Dear Ingrid,

In the model of your 5 GHz clock line worked out below, with an assumed 2 mm between buffer groups, the third harmonic of the clock travels down the line and the fifth is reflected. Splitting each group in two, at half the spacing, lets the fifth through and leaves the low-frequency delay unchanged. The seven problems build up to that conclusion.

**Premises and conventions.** The line is uniform and lossless, with inductance $L'$ and capacitance $C'$ per length. Its wave speed is $v=1/\sqrt{L'C'}$, its impedance $Z_0=\sqrt{L'/C'}$ and its wavenumber $k=\omega/v$. Every length $d$, a buffer group adds a shunt capacitance $C>0$. I treat each group as a point load with a linear, lossless input and no feedback from its output. Fields vary as $e^{j\omega t}$, and current is positive to the right. Two dimensionless quantities carry the whole problem:

$$x=\frac{kd}{2},\qquad r=\frac{C}{C'd}.$$

Here $x$ is the phase across half a bare segment, and $r$ is the ratio of added to native capacitance.

## Problem 1: one cell

*Take a cell from the middle of one segment to the middle of the next, with the load at its centre. Find the matrix $M$ that gives voltage and current at the left end from those at the right end.*

**Solution.** On the bare line, $dV/dz=-j\omega L'I$ and $dI/dz=-j\omega C'V$. Integrating over a half segment, whose phase is $x$, gives

$$\begin{pmatrix}V\\I\end{pmatrix}_{\rm left}=H\begin{pmatrix}V\\I\end{pmatrix}_{\rm right},\qquad H=\begin{pmatrix}\cos x& jZ_0\sin x\\ (j/Z_0)\sin x&\cos x\end{pmatrix}.$$

At the load the voltage is continuous, and the current drops by $j\omega CV$. Since $Z_0v=1/C'$ and $\omega=2xv/d$, we have $\omega CZ_0=2rx$. The load matrix is therefore

$$Y=\begin{pmatrix}1&0\\ 2jrx/Z_0&1\end{pmatrix}.$$

Multiplying out $M=HYH$ gives

$$M=\begin{pmatrix}A&jb\\ jg&A\end{pmatrix},\qquad A=\cos 2x-rx\sin 2x,$$

$$b=2Z_0\sin x\,(\cos x-rx\sin x),\qquad g=\frac{2}{Z_0}\cos x\,(\sin x+rx\cos x).$$

The diagonal entries agree because the cell is its own mirror image. Each factor has determinant 1, so $\det M=A^2+bg=1$.

## Problem 2: the Bloch phase

*Find the waves that repeat from cell to cell up to a constant factor.*

**Solution.** Let $V$ and $I$ both acquire the factor $e^{-\gamma}$ on moving one cell to the right. The left end then equals $e^{\gamma}$ times the right end, so $e^{\gamma}$ is an eigenvalue of $M$. The two eigenvalues have product 1, and their mean is half the trace of $M$, which is $A$. This gives $\cosh\gamma=A$.

For a travelling wave, $\gamma=j\beta d$ with real $\beta$. Restoring $kd=2x$ and $\omega CZ_0=2rx$ gives the dispersion relation

$$\cos\beta d=\cos kd-\frac{\omega CZ_0}{2}\sin kd.$$

A real $\beta$ requires $|A|\le1$. Where $A<-1$, the solution that decays to the right has $\gamma=\alpha d+j\pi$, with $\cosh\alpha d=-A$. Successive cells then alternate in sign while their amplitude shrinks by $e^{-\alpha d}$.

## Problem 3: how much the loads slow the wave

*Expand the Bloch phase $\varphi=\beta d$ at low frequency, including the first term that makes the speed depend on frequency.*

**Solution.** Write $\theta=kd$. The right side of the dispersion relation becomes

$$\cos\theta-\frac{r\theta}{2}\sin\theta=1-\frac{1+r}{2}\theta^2+\frac{1+2r}{24}\theta^4+O(\theta^6).$$

On the left, $\cos\varphi=1-\varphi^2/2+\varphi^4/24-\dots$. Insert $\varphi^2=a_1\theta^2+a_2\theta^4+O(\theta^6)$. The second order gives $a_1=1+r$. The fourth order gives $a_2=[(1+r)^2-(1+2r)]/12=r^2/12$. Hence

$$\frac{\beta}{k}=\sqrt{1+r}\left[1+\frac{r^2\theta^2}{24(1+r)}+O(\theta^4)\right].$$

The leading term is the slowing factor

$$\frac{\beta}{k}\to\sqrt{1+\frac{C}{C'd}},\qquad v_s=\frac{v}{\sqrt{1+r}}=\frac{1}{\sqrt{L'(C'+C/d)}}.$$

At this order the line behaves as if the load capacitance were spread evenly along it. The correction reveals the spacing: at fixed $r$ it grows as $d^2$.

This also gives you a way to measure the load. Take the phase $\varphi$ per cell with the buffers and the phase $\theta$ without them, at a frequency low enough for the leading term. Then $C=C'd\,[(\varphi/\theta)^2-1]$.

## Problem 4: the Bragg limit

*Locate the first stop band, describe the standing wave at each edge, and bound the lower edge without solving a transcendental equation.*

**Solution.** Two factorisations settle where $A$ lies:

$$A-1=-2\sin x\,(\sin x+rx\cos x),$$

$$A+1=2\cos x\,(\cos x-rx\sin x).$$

For $0<x<\pi/2$ the first is negative, so $A<1$. The second has the sign of $1-rx\tan x$. Since $x\tan x$ rises steadily from zero to infinity on this interval, the sign changes once, at the root $x_B$ of

$$x_B\tan x_B=\frac{1}{r}.$$

Below $x_B$ the wave travels. Between $x_B$ and $\pi/2$, $A<-1$ and it decays. Just above $\pi/2$, both $\cos x$ and the bracket in $A+1$ are negative, so $A>-1$ and the wave travels again. The first stop band therefore starts at $\beta d=\pi$ and occupies

$$f_B=\frac{v\,x_B}{\pi d}\;<\;f\;<\;f_T=\frac{v}{2d}.$$

Both edges have $\beta d=\pi$, but their standing waves differ:

- **Lower edge.** Here $b=0$, and the eigenvector of $M$ has $V=0$ at the segment midpoints. Going on by half a segment gives a load voltage of magnitude $Z_0|I|\sin x_B$, where $I$ is the midpoint current. The loads are charged and discharged.
- **Upper edge.** Here $g=0$, and the eigenvector has $I=0$ at the midpoints. The load voltage is $V\cos(\pi/2)=0$. The loads carry no current, which is why $C$ is absent from $f_T$.

For the bounds, first note that $\tan x>x$ gives $1/r>x_B^2$. Next test the point $x_0=1/\sqrt{1+r}$, where $r=(1-x_0^2)/x_0^2$. With $\cos x_0\ge1-x_0^2/2$ and $\sin x_0\le x_0$,

$$\cos x_0-rx_0\sin x_0\;\ge\;1-\frac{x_0^2}{2}-(1-x_0^2)=\frac{x_0^2}{2}>0.$$

So $x_0$ lies in the pass band, and

$$\frac{v}{\pi d\sqrt{1+r}}<f_B<\frac{v}{\pi d\sqrt r}.$$

The left bound is a layout rule: every frequency up to $v_s/(\pi d)$ passes, where $v_s$ is the low-frequency speed of the loaded line.

## Problem 5: what resistor ends the line

*Find the ratio $V/I$ of a right-going Bloch wave at a segment midpoint, and the reflection from a resistor $R$ placed there.*

**Solution.** The first row of the eigenvalue equation reads $AV+jbI=e^{j\varphi}V$. With $A=\cos\varphi$ this becomes $bI=V\sin\varphi$. In the first pass band $b$ and $g$ are positive, and $\sin\varphi=\sqrt{1-A^2}=\sqrt{bg}$. Hence

$$Z_B=\frac{V}{I}=\sqrt{\frac{b}{g}}=Z_0\sqrt{\frac{\tan x\,(1-rx\tan x)}{\tan x+rx}}.$$

The ratio is positive, so the branch $0<\varphi<\pi$ carries power to the right. As $x\to0$, $Z_B\to Z_0/\sqrt{1+r}$. At the Bragg edge, $Z_B\to0$.

By mirror symmetry the left-going wave has $V/I=-Z_B$. At the resistor, $V=V_++V_-$ and $I=(V_+-V_-)/Z_B$. Setting $V=RI$ gives

$$\Gamma=\frac{V_-}{V_+}=\frac{R-Z_B}{R+Z_B}.$$

Because $Z_B$ depends on frequency, a resistor matched to the fundamental reflects part of a harmonic whose $Z_B$ differs.

Inside the stop band, $e^{\gamma}$ and $A$ are real while the off-diagonal entry $jb$ is imaginary. The same row then makes $V/I$ imaginary, so the decaying wave carries no mean power. A source driving a semi-infinite line in the stop band gets all its power back.

## Problem 6: the clock line as laid out

*Apply the results to a 5 GHz clock with silicon buffers in groups every 2 mm. Which harmonics arrive, and how well do they stay together?*

**Solution.** The model uses these assumed parameters: bare impedance 50 Ω, effective relative permittivity 4, and input capacitance 400 fF per buffer group. For a nonmagnetic line, $v$ is the vacuum speed of light divided by the square root of that permittivity. Then $C'=1/(Z_0v)$ is 133 fF/mm, and $r$ is 1.50.

The low-frequency slowing factor is 1.58. Solving $x_B\tan x_B=1/r$ gives $x_B$ = 0.736, so the stop band runs from 17.6 GHz to 37.5 GHz. The bounds of Problem 4 put its lower edge between 15.1 GHz and 19.5 GHz.

Take a clock that, about its mean, reverses sign after half a period. Its even harmonics vanish. The loads are linear, so each odd harmonic can be followed separately:

| Harmonic | Frequency (GHz) | Bloch phase per cell (rad) | $Z_B$ at midpoint (Ω) |
|---|---|---|---|
| first | 5 | 0.667 | 30.7 |
| third | 15 | 2.20 | 18.5 |
| fifth | 25 | stop band | imaginary |

For the fundamental, the leading low-frequency formula gives 0.663 rad, against the full 0.667 rad.

The third harmonic passes, but it falls behind. The first and third harmonics stay aligned if the third harmonic's phase is three times that of the fundamental. Here it exceeds that by 0.198 rad per cell. Dividing by the third harmonic's angular frequency gives an extra delay of 2.10 ps per cell.

A resistor matched to the fundamental at a midpoint reflects a fraction 0.248 of the third harmonic's voltage.

The fifth harmonic decays by 1.23 nepers per cell, or 10.7 dB, on a semi-infinite line.

## Problem 7: the same load, spread more finely

*Keep the total buffer capacitance per length, and change the grouping so that the fifth harmonic passes.*

**Solution.** With $C/d$ fixed, $r$ is fixed, and so are $x_B$ and the low-frequency speed and impedance. The Bragg frequency then scales as $1/d$. The fifth harmonic lies in the first pass band when

$$d<\frac{v\,x_B}{5\pi f_0},$$

where $f_0$ is the clock frequency. For this model the limit is 1.41 mm.

Splitting every group in two satisfies it: 200 fF every 1 mm. The stop band now starts at 35.1 GHz, above the fifth harmonic at 25 GHz.

The curve for the original groups levels off below the fifth harmonic, while the curve for the split groups crosses it. Each curve shows the frequency in the first pass band against the Bloch phase per cell, with $d$ the layout's own spacing: 2 mm for the original groups and 1 mm for the split ones. The bare line and the buffer capacitance per length are held fixed, at $Z_0$ = 50 Ω, relative permittivity 4 and $r$ = 1.50.

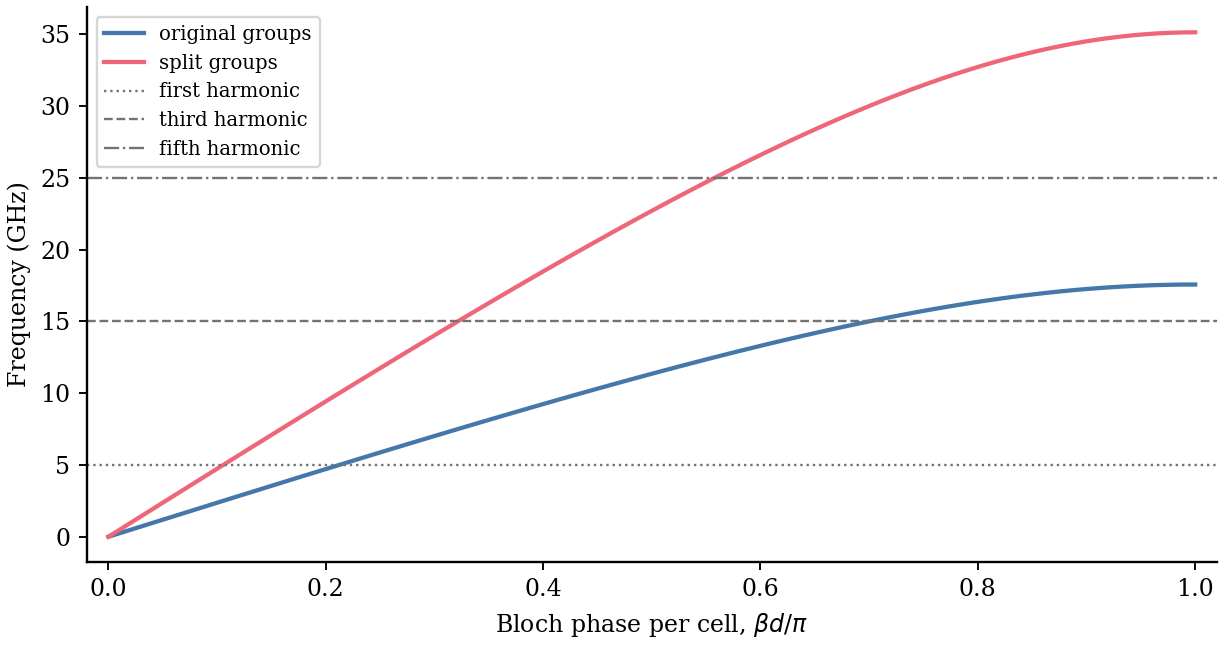

The third harmonic benefits too. Over the original 2 mm, now two cells, its extra delay drops from 2.10 ps to 0.312 ps. With the end resistor moved to a midpoint of the new layout and reset to 31.4 Ω, the new match for the fundamental, the reflected voltage fraction of the third harmonic drops from 0.248 to 0.0329. For the fifth it is 0.132.

So I would split the groups before changing the line itself. To check the layout, sweep a sinusoidal source and probe a segment midpoint and a load. As the frequency approaches the lower edge from below, the matched wave's midpoint impedance falls towards zero; at the edge, the standing wave has its voltage node at the midpoint and a finite voltage at the load.

Yours,

Tomas